\section*{Conventions and the claim}

I use atomic units and a nonrelativistic closed-shell atom with its nucleus at the origin. The occupied orbitals $\phi_i$ are real canonical Hartree--Fock orbitals, the same for both spins, with energies $\epsilon_i$ and angular momenta up to $l_o$. The Fock operator $F$ is spherically symmetric, and I take its virtual spectrum to lie above every $\epsilon_i$. The second-order M{\o}ller--Plesset (MP2) energy is a sum of pair energies
\begin{equation}\label{pair}
e=\langle f|u\rangle,\qquad f=\frac{\Phi}{r_{12}},\qquad
(F_1+F_2-\epsilon_i-\epsilon_j)\,u=-Qf .
\end{equation}
Here $Q$ projects both electrons on the virtual space, $u=Qu$ is the first-order pair function, and scalar products run over all six coordinates. For opposite spins $\Phi=\phi_i(\mathbf r_1)\phi_j(\mathbf r_2)$, with $i$ running over the orbitals of spin $\alpha$ and $j$ over those of spin $\beta$. For two electrons of spin $\sigma$, $\Phi=[\phi_i(\mathbf r_1)\phi_j(\mathbf r_2)-\phi_j(\mathbf r_1)\phi_i(\mathbf r_2)]/\sqrt2$ with $i<j$.

Let $E(L)$ be the MP2 energy with all virtual orbitals of angular momentum $l\le L$, radially complete for each $l$. Since $F$ commutes with the angular momentum, \eqref{pair} separates into channels $(l_1,l_2)$, none of which contributes a positive energy. The increment $\Delta_L=E(L)-E(L-1)$ collects the channels with $\max(l_1,l_2)=L$. The interaction conserves the total angular momentum of the pair, so $|l_1-l_2|\le 2l_o$. For $L>3l_o$ both $l_1$ and $l_2$ therefore exceed $l_o$, and $Q$ acts as the identity. I write $\lambda=L+\tfrac12$, and $\simeq$ means equality of the leading terms as $L\to\infty$ for a fixed atom.

For each spin I define
\begin{equation}
\rho_\sigma=\sum_i\phi_i^2,\qquad
\tau_\sigma=\frac12\sum_i|\nabla\phi_i|^2,\qquad
\tau_{W,\sigma}=\frac{|\nabla\rho_\sigma|^2}{8\rho_\sigma}.
\end{equation}
I split $\tau_\sigma$ into $\tau_\sigma^{\rm rad}=\frac12\sum_i(\partial_r\phi_i)^2$ and the remainder $\tau_\sigma^{\rm tan}$. The density is spherical, so $\tau_{W,\sigma}$ has no tangential part, and $\rho_\sigma(\tau_\sigma-\tau_{W,\sigma})$ is the sum of
\begin{equation}\label{Gdef}
G_\sigma^{\rm rad}=\rho_\sigma(\tau_\sigma^{\rm rad}-\tau_{W,\sigma}),\qquad
G_\sigma^{\rm tan}=\rho_\sigma\tau_\sigma^{\rm tan}.
\end{equation}
With $\rho=2\rho_\alpha=2\rho_\beta$, I want to show that the opposite-spin increments obey
\begin{equation}\label{os}
\Delta_L^{\rm os}\simeq-\frac{A}{\lambda^4},\qquad
A=\frac{3\pi}{2}\int r^3\rho_\alpha\rho_\beta\,d^3r=\frac{3\pi}{8}\int r^3\rho^2\,d^3r,
\end{equation}
and that the same-spin increments of spin $\sigma$ obey
\begin{equation}\label{ss}
\Delta_L^{\sigma\sigma}\simeq-\frac{B_\sigma}{\lambda^6},\qquad
B_\sigma=\frac{5\pi}{16}\int r^5\left(2G_\sigma^{\rm rad}+7G_\sigma^{\rm tan}\right)d^3r .
\end{equation}

\section*{The reference pairs at coalescence}

Both derivations need $\Phi$ at small $\mathbf s=\mathbf r_1-\mathbf r_2$, where $s=r_{12}$. An opposite-spin pair tends to $\Phi_0=\phi_i\phi_j$, and the sum over pairs factorises:
\begin{equation}\label{sum0}
\sum_{i,j}\Phi_0^2=\rho_\alpha\rho_\beta .
\end{equation}
A same-spin pair vanishes at $\mathbf s=0$ and begins with
\begin{equation}
\Phi=\mathbf g\cdot\mathbf s+O(s^2),\qquad
\mathbf g=\frac{\phi_j\nabla\phi_i-\phi_i\nabla\phi_j}{\sqrt2}.
\end{equation}
Moving the point at which $\Phi_0$ or $\mathbf g$ is evaluated by a distance of order $s$ changes the next order in $s$, so each route may choose its own point. For a unit vector $\mathbf n$, with $\partial_n=\mathbf n\cdot\nabla$ and $\sum_i\phi_i\partial_n\phi_i=\frac12\partial_n\rho_\sigma$, I find
\begin{equation}
\sum_{i<j}(\mathbf n\cdot\mathbf g)^2
=\frac14\sum_{i,j}(\phi_j\partial_n\phi_i-\phi_i\partial_n\phi_j)^2
=\frac{\rho_\sigma}{2}\sum_i(\partial_n\phi_i)^2-\frac18(\partial_n\rho_\sigma)^2 .
\end{equation}
Let $g_{\rm rad}$ be the radial component of $\mathbf g$ and $g_{\rm tan}$ the length of its tangential part. Taking $\mathbf n$ radial, and then adding the results for two orthogonal tangential directions, gives
\begin{equation}\label{sum1}
\sum_{i<j}g_{\rm rad}^2=G_\sigma^{\rm rad},\qquad
\sum_{i<j}g_{\rm tan}^2=G_\sigma^{\rm tan}.
\end{equation}

\section*{First derivation: a boundary layer in the radial equation}

I put $r_1=re^{x/2}$ and $r_2=re^{-x/2}$, let $\theta,\varphi$ be the polar angles of $\mathbf r_1$ about the direction of $\mathbf r_2$, and let $\mathbf r$ be the vector of length $r$ along $\mathbf r_2$. Since $dr_1\,dr_2=r\,dr\,dx$, the volume element and the Laplace expansion become
\begin{equation}\label{laplace}
d^3r_1\,d^3r_2=r^3\,d^3r\,dx\,d\Omega,\qquad
\frac1{r_{12}}=\frac1r\sum_{l=0}^\infty e^{-(l+1/2)|x|}P_l(\cos\theta),
\end{equation}
with $d\Omega=\sin\theta\,d\theta\,d\varphi$. The term $l=L$ is confined to a layer of width $1/\lambda$ around $x=0$, so I use the stretched variable $t=\lambda x$.

I group the channels by $l_1=L$ instead of $\max(l_1,l_2)=L$. The difference $l_2-l_1$ takes finitely many values, and I assume that at each of them the channel energy has an expansion in powers of $1/\lambda$. The channel energies share one sign, so their leading terms cannot cancel. Regrouping shifts $\lambda$ by a bounded amount in each series and leaves the leading term of the sum unchanged.

Acting on $r_1r_2u$, the kinetic energy in a channel is
\begin{equation}
-\frac12\partial_{r_1}^2-\frac12\partial_{r_2}^2
+\frac{l_1(l_1+1)}{2r_1^2}+\frac{l_2(l_2+1)}{2r_2^2},
\end{equation}
where $r_1\partial_{r_1}=\frac r2\partial_r+\lambda\partial_t$ and $r_2\partial_{r_2}=\frac r2\partial_r-\lambda\partial_t$. At fixed $r$ and $t$, each second derivative contributes $-\lambda^2\partial_t^2/2r^2$ at leading order, and each centrifugal term contributes $\lambda^2/2r^2$. The nuclear, Coulomb and exchange terms of $F$ and the orbital energies carry no factor $\lambda^2$. Hence
\begin{equation}\label{layer}
F_1+F_2-\epsilon_i-\epsilon_j\simeq\frac{\lambda^2}{r^2}\left(1-\partial_t^2\right).
\end{equation}
This operator does not depend on $l_2$, so I need not resolve the source in $l_2$.

Suppose the part of $f$ with $l_1=L$ has the form $a(\mathbf r)\,p(t)\,Y(\theta,\varphi)$. Then \eqref{pair} and \eqref{layer} give $u=-(r^2/\lambda^2)\,a\,w(t)\,Y$, where $w$ is the decaying solution of
\begin{equation}\label{ode}
w-w''=p .
\end{equation}
With the volume element in \eqref{laplace} and $dx=dt/\lambda$, the contribution to the pair energy is
\begin{equation}\label{master}
e_L\simeq-\frac{\mathcal N\,\mathcal I}{\lambda^3}\int r^5a^2\,d^3r,\qquad
\mathcal N=\int Y^2d\Omega,\qquad
\mathcal I=\int_{-\infty}^{\infty}p\,w\,dt .
\end{equation}
To solve \eqref{ode} for $t>0$ I put $w=\eta(t)e^{-t}$ with a polynomial $\eta$, which gives $2\eta'-\eta''=p\,e^{t}$. The source contains no delta function, so $w$ and $w'$ are continuous at $t=0$. This fixes the constant in $\eta$: an even $p$ requires $w'(0)=0$ and an odd $p$ requires $w(0)=0$. The integrals then follow from $\int_0^\infty t^ne^{-2t}dt=n!/2^{n+1}$.

\paragraph{Opposite spins.}
The source is $\Phi_0/r_{12}$, so $a=\Phi_0/r$, $Y=P_L$ and $\mathcal N=2\pi/\lambda$. The profile, its solution and their overlap are
\begin{equation}
p=e^{-|t|},\qquad w=\tfrac12(1+|t|)e^{-|t|},\qquad \mathcal I=\tfrac34 .
\end{equation}
Equation \eqref{master} gives
\begin{equation}
e_L\simeq-\frac{3\pi}{2\lambda^4}\int r^3\Phi_0^2\,d^3r,
\end{equation}
and the pair sum \eqref{sum0} turns this into \eqref{os}.

\paragraph{Equal spins, radial part.}
I measure $\varphi$ from the tangential part of $\mathbf g$. To first order in the separation,
\begin{equation}
\Phi=g_{\rm rad}\,r x+g_{\rm tan}\,r\sin\theta\cos\varphi .
\end{equation}
The two terms are orthogonal in $\varphi$ and the operator \eqref{layer} does not mix them, so their energies add. The first has $a=g_{\rm rad}/\lambda$, $Y=P_L$, $\mathcal N=2\pi/\lambda$ and
\begin{equation}
p=t\,e^{-|t|},\qquad w=\tfrac14\,t(1+|t|)e^{-|t|},\qquad \mathcal I=\tfrac5{16}.
\end{equation}
Its energy is
\begin{equation}\label{rad}
e_L^{\rm rad}\simeq-\frac{5\pi}{8\lambda^6}\int r^5g_{\rm rad}^2\,d^3r .
\end{equation}

\paragraph{Equal spins, tangential part.}
I define $P_l^1=\sin\theta\,P_l'(\cos\theta)$ and insert the recurrence $(2l+1)P_l=P_{l+1}'-P_{l-1}'$ into \eqref{laplace}. Collecting terms gives
\begin{equation}\label{bL}
\frac{r\sin\theta}{r_{12}}=\sum_{L\ge1}b_L(x)P_L^1,\qquad
b_L=\frac{e^{-(\lambda-1)|x|}}{2(\lambda-1)}-\frac{e^{-(\lambda+1)|x|}}{2(\lambda+1)} .
\end{equation}
This is a central difference in $\lambda$. At fixed $t$ its leading term is the derivative
\begin{equation}
b_L\simeq-\left.\frac{\partial}{\partial\lambda}\frac{e^{-\lambda|x|}}{\lambda}\right|_x
=\frac{(1+|t|)e^{-|t|}}{\lambda^2}.
\end{equation}
So $a=g_{\rm tan}/\lambda^2$ and $Y=P_L^1\cos\varphi$, with $\mathcal N=\pi L(L+1)/\lambda\simeq\pi\lambda$, and
\begin{equation}
p=(1+|t|)e^{-|t|},\qquad w=\tfrac14(3+3|t|+t^2)e^{-|t|},\qquad \mathcal I=\tfrac{35}{16}.
\end{equation}
The larger angular norm makes up for the smaller amplitude, and this part is of the same order as the radial one:
\begin{equation}\label{tan}
e_L^{\rm tan}\simeq-\frac{35\pi}{16\lambda^6}\int r^5g_{\rm tan}^2\,d^3r .
\end{equation}
Adding \eqref{rad} and \eqref{tan} and summing over pairs with \eqref{sum1} gives \eqref{ss}.

\section*{Second derivation: counting fast pairs in phase space}

Now I use plane waves in the relative coordinate and no partial-wave expansion. With the midpoint $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, the kinetic energy is $-\frac14\nabla_R^2-\nabla_s^2$. At fixed $\mathbf R\ne0$ I define
\begin{equation}
\tilde f(\mathbf R,\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf s}f\,d^3s .
\end{equation}
The behaviour at large $k$ is set by the points where $f$ is not smooth. The transform of $1/s$ is $4\pi/k^2$, and a factor $\mathbf s$ becomes $i\nabla_k$. A Taylor term of $\Phi$ of degree $n$ in $\mathbf s$ therefore gives a tail of degree $-2-n$ in $k$. The leading tails are
\begin{equation}\label{tails}
\tilde f_{\rm os}\simeq\frac{4\pi\Phi_0}{k^2},\qquad
\tilde f_{\sigma\sigma}\simeq i\mathbf g\cdot\nabla_k\frac{4\pi}{k^2}
=-\frac{8\pi i\,\mathbf g\cdot\mathbf k}{k^4}.
\end{equation}
By the same rule the transform of $s=s^2/s$ is $-\nabla_k^2(4\pi/k^2)=-8\pi/k^4$. The nuclear cusps of the orbitals, at $\mathbf s=\pm2\mathbf R$, are singularities of this linear kind, so their tails fall faster than both tails in \eqref{tails}.

The amplitudes $\Phi_0$ and $\mathbf g$ vary with $\mathbf R$ on the scale of the orbitals, so the total momentum $\boldsymbol\Pi$ of the pair stays bounded as $k$ grows. I keep the relative kinetic energy $k^2$ in the operator of \eqref{pair} and drop the terms that do not grow with $k$. The tail that comes from the coalescence point $\mathbf s=0$ then obeys $\tilde u\simeq-\tilde f/k^2$. The transform of $s\,\mathbf g\cdot\mathbf s$ is $i\mathbf g\cdot\nabla_k(-8\pi/k^4)=32\pi i\,\mathbf g\cdot\mathbf k/k^6$. Comparison with \eqref{tails} shows that the leading nonsmooth parts of the pair functions at $\mathbf s=0$ are
\begin{equation}\label{cusp}
u_{\rm os}:\ \tfrac12\,s\,\Phi_0,\qquad u_{\sigma\sigma}:\ \tfrac14\,s\,\mathbf g\cdot\mathbf s .
\end{equation}
These are the two electron--electron cusp conditions, obtained here as consequences. By Parseval's theorem the energy that the coalescence tail carries in a region of large $k$ is
\begin{equation}\label{parseval}
-\int d^3R\int\frac{d^3k}{(2\pi)^3}\,\frac{|\tilde f|^2}{k^2}.
\end{equation}

It remains to find the region that belongs to the increment. The angular momenta about the nucleus are
\begin{equation}
\mathbf l_{1,2}=\left(\mathbf R\pm\tfrac12\mathbf s\right)\times\left(\tfrac12\boldsymbol\Pi\pm\mathbf k\right)
=\pm\mathbf R\times\mathbf k+O(1),
\end{equation}
because the tail comes from $s$ of order $1/k$ and $\boldsymbol\Pi$ is bounded. Let $k_z$ be the component of $\mathbf k$ along $\mathbf R$ and $q$ the length of its perpendicular part. Both electrons then have angular momentum $Rq$ at leading order. I make the semiclassical assignment of the band $L<Rq<L+1$, centred on $\lambda$, to the quantum number $L$. Radial completeness leaves $k_z$ unrestricted.

The increment is thus a cylindrical shell in $\mathbf k$ space, of radius $q=\lambda/R$ and thickness $1/R$. With a bar for the average around its axis, \eqref{parseval} becomes
\begin{equation}\label{shell}
e_L\simeq-\int\frac{d^3R}{R}\,D\!\left(\frac{\lambda}{R}\right),\qquad
D(q)=\frac{q}{4\pi^2}\int_{-\infty}^{\infty}\frac{\overline{|\tilde f|^2}}{k_z^2+q^2}\,dk_z .
\end{equation}
The integrals along the axis are Euler beta integrals,
\begin{equation}
\int_{-\infty}^{\infty}\frac{k_z^{2m}\,dk_z}{(k_z^2+q^2)^n}
=\frac{\Gamma(m+\frac12)\,\Gamma(n-m-\frac12)}{\Gamma(n)}\,q^{2m+1-2n}.
\end{equation}
The prefactor is $3\pi/8$ for $(m,n)=(0,3)$, $5\pi/128$ for $(1,5)$ and $35\pi/128$ for $(0,5)$.

For opposite spins $|\tilde f|^2\simeq16\pi^2\Phi_0^2/k^4$, so
\begin{equation}
D(q)\simeq4q\,\Phi_0^2\,\frac{3\pi}{8q^5}=\frac{3\pi}{2}\,\frac{\Phi_0^2}{q^4}.
\end{equation}
Setting $q=\lambda/R$ in \eqref{shell} produces the weight $R^3/\lambda^4$, and the pair sum \eqref{sum0} gives \eqref{os}.

For equal spins $|\tilde f|^2\simeq64\pi^2(\mathbf g\cdot\mathbf k)^2/k^8$. The average around the axis removes the cross term and leaves $\overline{(\mathbf g\cdot\mathbf k)^2}=g_{\rm rad}^2k_z^2+\frac12g_{\rm tan}^2q^2$. Hence
\begin{equation}
D(q)\simeq\frac{16}{q^6}\left(\frac{5\pi}{128}\,g_{\rm rad}^2+\frac12\cdot\frac{35\pi}{128}\,g_{\rm tan}^2\right)
=\frac{5\pi}{16}\,\frac{2g_{\rm rad}^2+7g_{\rm tan}^2}{q^6}.
\end{equation}
The weight is now $R^5/\lambda^6$, and the pair sum \eqref{sum1} gives \eqref{ss}. The weights 2 and 7 differ because the truncation restricts the tangential momentum and leaves the radial momentum free.

\section*{Consequences, and the coefficients of beryllium}

Put $B=B_\alpha+B_\beta$. Summing the increments beyond $L$, with the sum replaced at leading order by an integral over $\lambda$ from $L+1$, gives
\begin{equation}\label{rest}
E^{\rm os}(\infty)-E^{\rm os}(L)\simeq-\frac{A}{3(L+1)^3},\qquad
E^{\rm ss}(\infty)-E^{\rm ss}(L)\simeq-\frac{B}{5(L+1)^5},
\end{equation}
where ss includes both spins. The coefficients are built from sums of squares over the occupied orbitals, so an orthogonal mixing of these orbitals leaves them unchanged. They are also invariant under $\phi_i(\mathbf r)\to\kappa^{3/2}\phi_i(\kappa\mathbf r)$. This scaling multiplies $\rho_\alpha\rho_\beta$ by $\kappa^6$ and the functions \eqref{Gdef} by $\kappa^8$, and $r^3d^3r$ and $r^5d^3r$ supply the inverse factors.

For Be, $1s^22s^2$, I assume a minimal basis of two Slater functions; all numbers below belong to this model. The functions and their overlap are
\begin{equation}
\chi_1=N_1e^{-\zeta_1r},\qquad \chi_2=N_2\,r\,e^{-\zeta_2r},\qquad
S=\frac{8\sqrt{3\zeta_1^3\zeta_2^5}}{(\zeta_1+\zeta_2)^4},
\end{equation}
with $N_1^2=\zeta_1^3/\pi$ and $N_2^2=\zeta_2^5/3\pi$. By the mixing invariance I may use $\phi_1=\chi_1$ and $\phi_2=(\chi_2-S\chi_1)/\sqrt{1-S^2}$. The exponents minimise the Hartree--Fock energy
\begin{equation}
E_{\rm HF}=2h_{11}+2h_{22}+J_{11}+J_{22}+4J_{12}-2K_{12}=\zeta_1^2T(y)+\zeta_1V(y).
\end{equation}
Here $h$ is the kinetic energy plus the attraction to a nucleus of charge $4$, and $J$ and $K$ are the Coulomb and exchange integrals of $\phi_1,\phi_2$. The functions $T$ and $V$ are the kinetic and potential energies at $\zeta_1=1$, and $y=\zeta_2/\zeta_1$. The minimum over $\zeta_1$ lies at $\zeta_1=-V/2T$. Minimising the remaining $-V^2/4T$ numerically over $y$ gives $\zeta_1=3.685$, $\zeta_2=0.956$, $S=0.189$ and $E_{\rm HF}=-14.5567$ hartree.

The spin density is $\rho_\sigma=(\chi_1^2-2S\chi_1\chi_2+\chi_2^2)/(1-S^2)$, and \eqref{os} reads $A=6\pi^2\int_0^\infty r^5\rho_\sigma^2\,dr$. Expanding the square gives
\begin{equation}
A=\frac{M_0-4S(M_1+M_3)+(2+4S^2)M_2+M_4}{(1-S^2)^2},\qquad
M_n=\frac{6\pi^2N_1^{4-n}N_2^n\,(5+n)!}{[(4-n)\zeta_1+n\zeta_2]^{6+n}} .
\end{equation}
The term $M_0=45/256$ is the coefficient of a lone doubly occupied exponential orbital, whatever its exponent.

Both orbitals are spherical, so $G_\sigma^{\rm tan}=0$, and the single pair of each spin has
\begin{equation}
G_\sigma^{\rm rad}=\tfrac12(\phi_1\phi_2'-\phi_2\phi_1')^2
=\frac{N_1^2N_2^2\,[1+(\zeta_1-\zeta_2)r]^2}{2(1-S^2)}\,e^{-2(\zeta_1+\zeta_2)r}.
\end{equation}
With $\delta=(\zeta_1-\zeta_2)/(\zeta_1+\zeta_2)$, equation \eqref{ss} summed over both spins gives
\begin{equation}
B=5\pi^2\int_0^\infty r^7G_\sigma^{\rm rad}\,dr
=\frac{175}{2048}\,\frac{S^2}{1-S^2}\left(1+8\delta+18\delta^2\right).
\end{equation}
The values are $A=0.428$ hartree and $B=0.0377$ hartree, so the ratio of same-spin to opposite-spin increments tends to $0.0881\,\lambda^{-2}$. At $L=6$ the leading terms of the two increments are $-240$ (opposite spin) and $-0.500$ (same spin) microhartree. The leading terms of the remainders \eqref{rest} are $-416$ and $-0.448$ microhartree.

To check the coefficients with the full dependence on $x$ retained, I insert the cusp forms \eqref{cusp} into $\langle f|u\rangle$ as trial functions $u=\gamma\,r_{12}\Phi$, with $\gamma=\frac12$ for opposite and $\frac14$ for equal spins. Since $\partial r_{12}/\partial\cos\theta=-r^2/r_{12}$, equation \eqref{bL} shows that the coefficient of $P_L$ in $r_{12}$ is $-r\,b_L$. For spherical orbitals the channel energy of the trial function is therefore
\begin{equation}
-\frac{8\pi^2\gamma}{\lambda}\int_0^\infty r^5\,dr\int_{-\infty}^{\infty}\Phi^2\,e^{-\lambda|x|}\,b_L(x)\,dx .
\end{equation}
Summed over the pairs of Be at $L=100$, this equals $1.0000$ times $-A/\lambda^4$ for opposite spins and $1.0003$ times $-B/\lambda^6$ for equal spins.

Both ratios approach 1 as $L$ grows, and at large $L$ the opposite-spin ratio lies closer to this limit. The curves are the channel energies of the trial functions divided by $-A/\lambda^4$ and $-B/\lambda^6$, with $L$ treated as continuous and the Be exponents fixed at $\zeta_1=3.685$ and $\zeta_2=0.956$. Their departures from 1 belong to the trial functions and need not equal the higher-order terms of the MP2 increments.

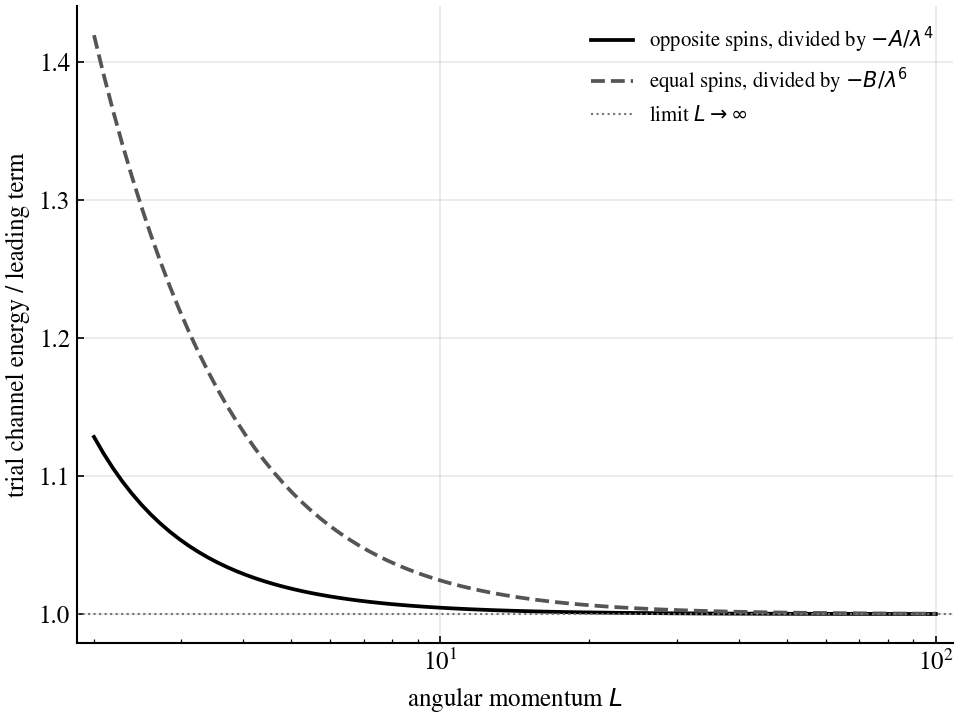

\section*{What each route assumes}

\paragraph{Both routes.}
The atom has closed shells and a spherical Fock operator, the virtual space is radially complete for each $l$, and the truncation is by the angular momentum of each electron about the nucleus. The orbitals are smooth away from the nucleus and decay exponentially, so the Taylor expansions exist and the integrals in \eqref{os} and \eqref{ss} converge. At a fixed distance $r$ from the nucleus I keep the kinetic energy, of order $\lambda^2/r^2$, and drop the potentials and orbital energies. I then assume that the limit $L\to\infty$ may be taken under the integral over position. The two routes share the pair sums \eqref{sum0} and \eqref{sum1}, and neither takes a cusp condition as input.

\paragraph{The boundary layer.}
This route keeps the angular momentum quantised and uses the Legendre coefficients of $1/r_{12}$. It assumes that the pair function varies on the scale $1/\lambda$ in $x$, varies on a scale independent of $\lambda$ in $r$, and decays outside the layer. It assumes that each further order in the Taylor expansion of $\Phi$ costs a further power of $1/\lambda$ in the norm of the source, as I found explicitly for the two first-order terms. It also needs the expansion of the channel energies in powers of $1/\lambda$ in order to regroup them by $l_1$. For Be, $l_o=0$ forces $l_1=l_2$, and no regrouping takes place.

\paragraph{The phase-space count.}
This route needs no radial equation and no channel expansion, and it orders the Taylor terms by their degree in $k$. It assumes instead that the midpoint can be held fixed while the relative motion is solved, and that the projector on angular momentum $L$ can be replaced by the classical band $L<Rq<L+1$. The unit width of the band fixes the coefficients. Its position does not affect them, since $(\lambda+d)^{-n}\simeq\lambda^{-n}$ for any fixed $d$. The first route makes no such classical replacement and arrives at the same three coefficients, $3\pi/2$, $5\pi/8$ and $35\pi/16$.